# Barrier statistics of a Ni/n-GaN diode from ten current readings

## Data

I want the distribution of barrier heights in a Ni/n-GaN diode, and its change with bias, from forward current densities $J_1$ at $V_1$ = 0.3 V and $J_2$ at $V_2$ = 0.5 V. The readings are made up for this exercise and rounded to three figures. I take temperatures and voltages as error-free and give each $\ln J$ an independent Gaussian error of standard deviation $\varepsilon$ = 0.02.

| $T$ (K) | $J_1$ (A/cm²) | $J_2$ (A/cm²) |
|---|---|---|
| 200 | 1.57 × 10⁻⁹ | 7.97 × 10⁻⁶ |
| 250 | 2.81 × 10⁻⁷ | 4.23 × 10⁻⁴ |
| 300 | 1.78 × 10⁻⁵ | 0.00947 |
| 350 | 4.75 × 10⁻⁴ | 0.121 |
| 400 | 0.00643 | 0.936 |

## Model

I treat the contact as independent patches that conduct by thermionic emission, each under the full applied voltage $V$, positive in the forward direction. They share an assumed Richardson constant $A^{\ast}$ = 26 A/(cm² K²), so the inferred barrier is the model's. The barrier height $P$, in volts, is Gaussian over the area, with mean and variance

$$P_m=P_{m0}+aV,\qquad s^2=s_0^2+bV.$$

The four unknowns $P_{m0}$, $s_0$, $a$ and $b$ are taken as independent of temperature; $a$ is a pure number and $b$ a voltage. With $q$ the elementary charge and $k$ Boltzmann's constant, I write $u=kT/q$ and $x=1/(2u)$. The area average of the current density is

$$J=A^{\ast}T^2\,\langle e^{-P/u}\rangle\,(e^{V/u}-1).$$

Completing the square,

$$-\frac{(P-P_m)^2}{2s^2}-\frac Pu=-\frac{(P-P_m+s^2/u)^2}{2s^2}-\frac{P_m-xs^2}{u},$$

and integrating over all $P$ gives $\langle e^{-P/u}\rangle=e^{-(P_m-xs^2)/u}$. The effective barrier $P_m-xs^2$ is linear in $V$, so

$$J=A^{\ast}T^2e^{-P_0/u}\,e^{V/(nu)}\,(1-e^{-V/u}),$$

with apparent zero-bias barrier $P_0$ and ideality factor $n$ given by

$$P_0=P_{m0}-s_0^2x,\qquad \frac1n=1-a+bx=1-a+\frac{qb}{2kT}.$$

Hence $dn/dT=n^2qb/(2kT^2)$: a distribution that narrows under forward bias ($b<0$) makes $n$ rise on cooling, as long as $1/n>0$.

## Inversion

For each reading I form

$$L=\ln\frac{J}{A^{\ast}T^2(1-e^{-V/u})}=\frac{V/n-P_0}{u}.$$

With $\Delta V=V_2-V_1$, the two readings at one temperature give

$$\frac1n=\frac{u(L_2-L_1)}{\Delta V},\qquad P_0=\frac{u(V_1L_2-V_2L_1)}{\Delta V}.$$

| $T$ (K) | $n$ | $P_0$ (V) |
|---|---|---|
| 200 | 1.360 | 0.809 |
| 250 | 1.269 | 0.870 |
| 300 | 1.233 | 0.905 |
| 350 | 1.197 | 0.933 |
| 400 | 1.165 | 0.957 |

Adding the errors of $L_1$ and $L_2$ in quadrature, I find standard errors $\eta_n u$ for $1/n$ and $\eta_P u$ for $P_0$, where

$$\eta_n=\frac{\sqrt2\,\varepsilon}{\Delta V},\qquad \eta_P=\frac{\varepsilon\sqrt{V_1^2+V_2^2}}{\Delta V}.$$

Both quantities are straight lines in $x$, and both take the weights $w_i=1/u_i^2$, with $i$ labelling the temperatures. Let $y$ stand for either, let bars denote weighted means, and put $W=\sum w_i$ and $S=\sum w_i(x_i-\bar x)^2$. Least squares gives

$$y=\bar y+m(x-\bar x),\qquad m=\frac1S\sum w_i(x_i-\bar x)\,y_i.$$

For $1/n$ the slope is $b$ and the intercept $1-a$. For $P_0$ they are $-s_0^2$ and $P_{m0}$.

## How the errors carry through

Both $\bar y$ and $m$ are linear in the independent $y_i$, whose variances are $\eta^2/w_i$. Their variances are therefore $\eta^2/W$ and $\eta^2/S$, and their covariance vanishes because $\sum w_i(x_i-\bar x)=0$. The fitted line has the standard error

$$\delta y(x)=\eta\sqrt{\frac1W+\frac{(x-\bar x)^2}{S}}.$$

Setting $x=0$ gives $\delta a$ and $\delta P_{m0}$. The slopes give $\delta b=\eta_n/\sqrt S$ and, to first order, $\delta s_0=\eta_P/(2s_0\sqrt S)$.

| Parameter | Estimate | Standard error |
|---|---|---|
| $P_{m0}$ (V) | 1.102 | 0.003 |
| $s_0$ (mV) | 100.4 | 0.6 |
| $a$ | 0.026 | 0.007 |
| $b$ (mV) | -8.19 | 0.28 |

The ten residuals of $L$ give $\chi^2$ = 5.9 for six degrees of freedom, consistent with the stated noise. The coefficient $b$ lies more than twenty standard errors below zero. Within the model the distribution narrows, reaching $s$ = 77.4 mV at $V_2$.

As $x$ grows on cooling, the effective barrier $P_m-xs^2$ falls along the fitted lines plotted for $V_1$ = 0.3 V, $V_2$ = 0.5 V and zero bias; the points are the readings, converted to $V-uL$ with $A^{\ast}$ = 26 A/(cm² K²). Each slope is $-s^2$, so the flatter lines at higher bias show the narrowing. The intercepts at $x=0$, well outside the measured range, are the means $P_m$, which rise by only 13 mV from zero bias to $V_2$.

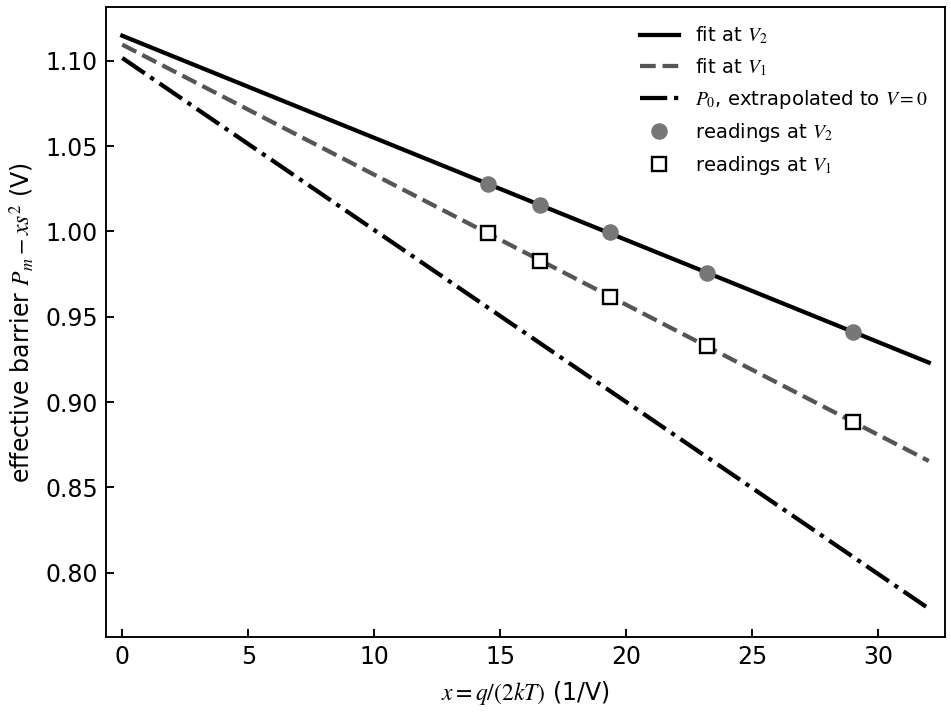

Since $a=1-\bar y+b\bar x$, with $y=1/n$, the errors of $a$ and $b$ have covariance $\eta_n^2\bar x/S$ and correlation coefficient

$$\rho=\frac{\bar x}{\sqrt{\bar x^2+S/W}},$$

here 0.975. At 300 K the fit gives $n$ = 1.226 with $\delta n=n^2\delta y$ = 0.003. Treating $a$ and $b$ as independent would inflate this error to 0.013.

An error in $A^{\ast}$ acts differently. Replacing it by $fA^{\ast}$ lowers every $L$ by $\ln f$, which cancels in $1/n$ and leaves $a$ and $b$ unchanged. Each $P_0$ rises by $u\ln f$, and I pass this shift through the same linear fit. For $f=2$, $P_{m0}$ rises by 33 mV, more than ten times its standard error, and $s_0$ by 3.6 mV.

## Range of the result

The variance must stay positive, which requires $V<-s_0^2/b$ = 1.23 V; both biases satisfy this. By the completed square, the current is distributed over $P$ as a Gaussian of width $s$ centred on $P_m-s^2/u$. Patches with a barrier below the applied voltage thus carry the fraction

$$\tfrac12\,\mathrm{erfc}\!\left(\frac{P_m-s^2/u-V}{\sqrt2\,s}\right).$$

Among the ten readings this is largest at the lowest temperature and $V_2$, where it equals 2.7 × 10⁻⁴.

Any values of $P_m$ and $s^2$ at two biases can be joined by straight lines. My $\chi^2$ therefore tests the temperature dependence, while linearity in $V$ remains a premise, on which the extrapolation to $P_{m0}$ and $s_0$ rests.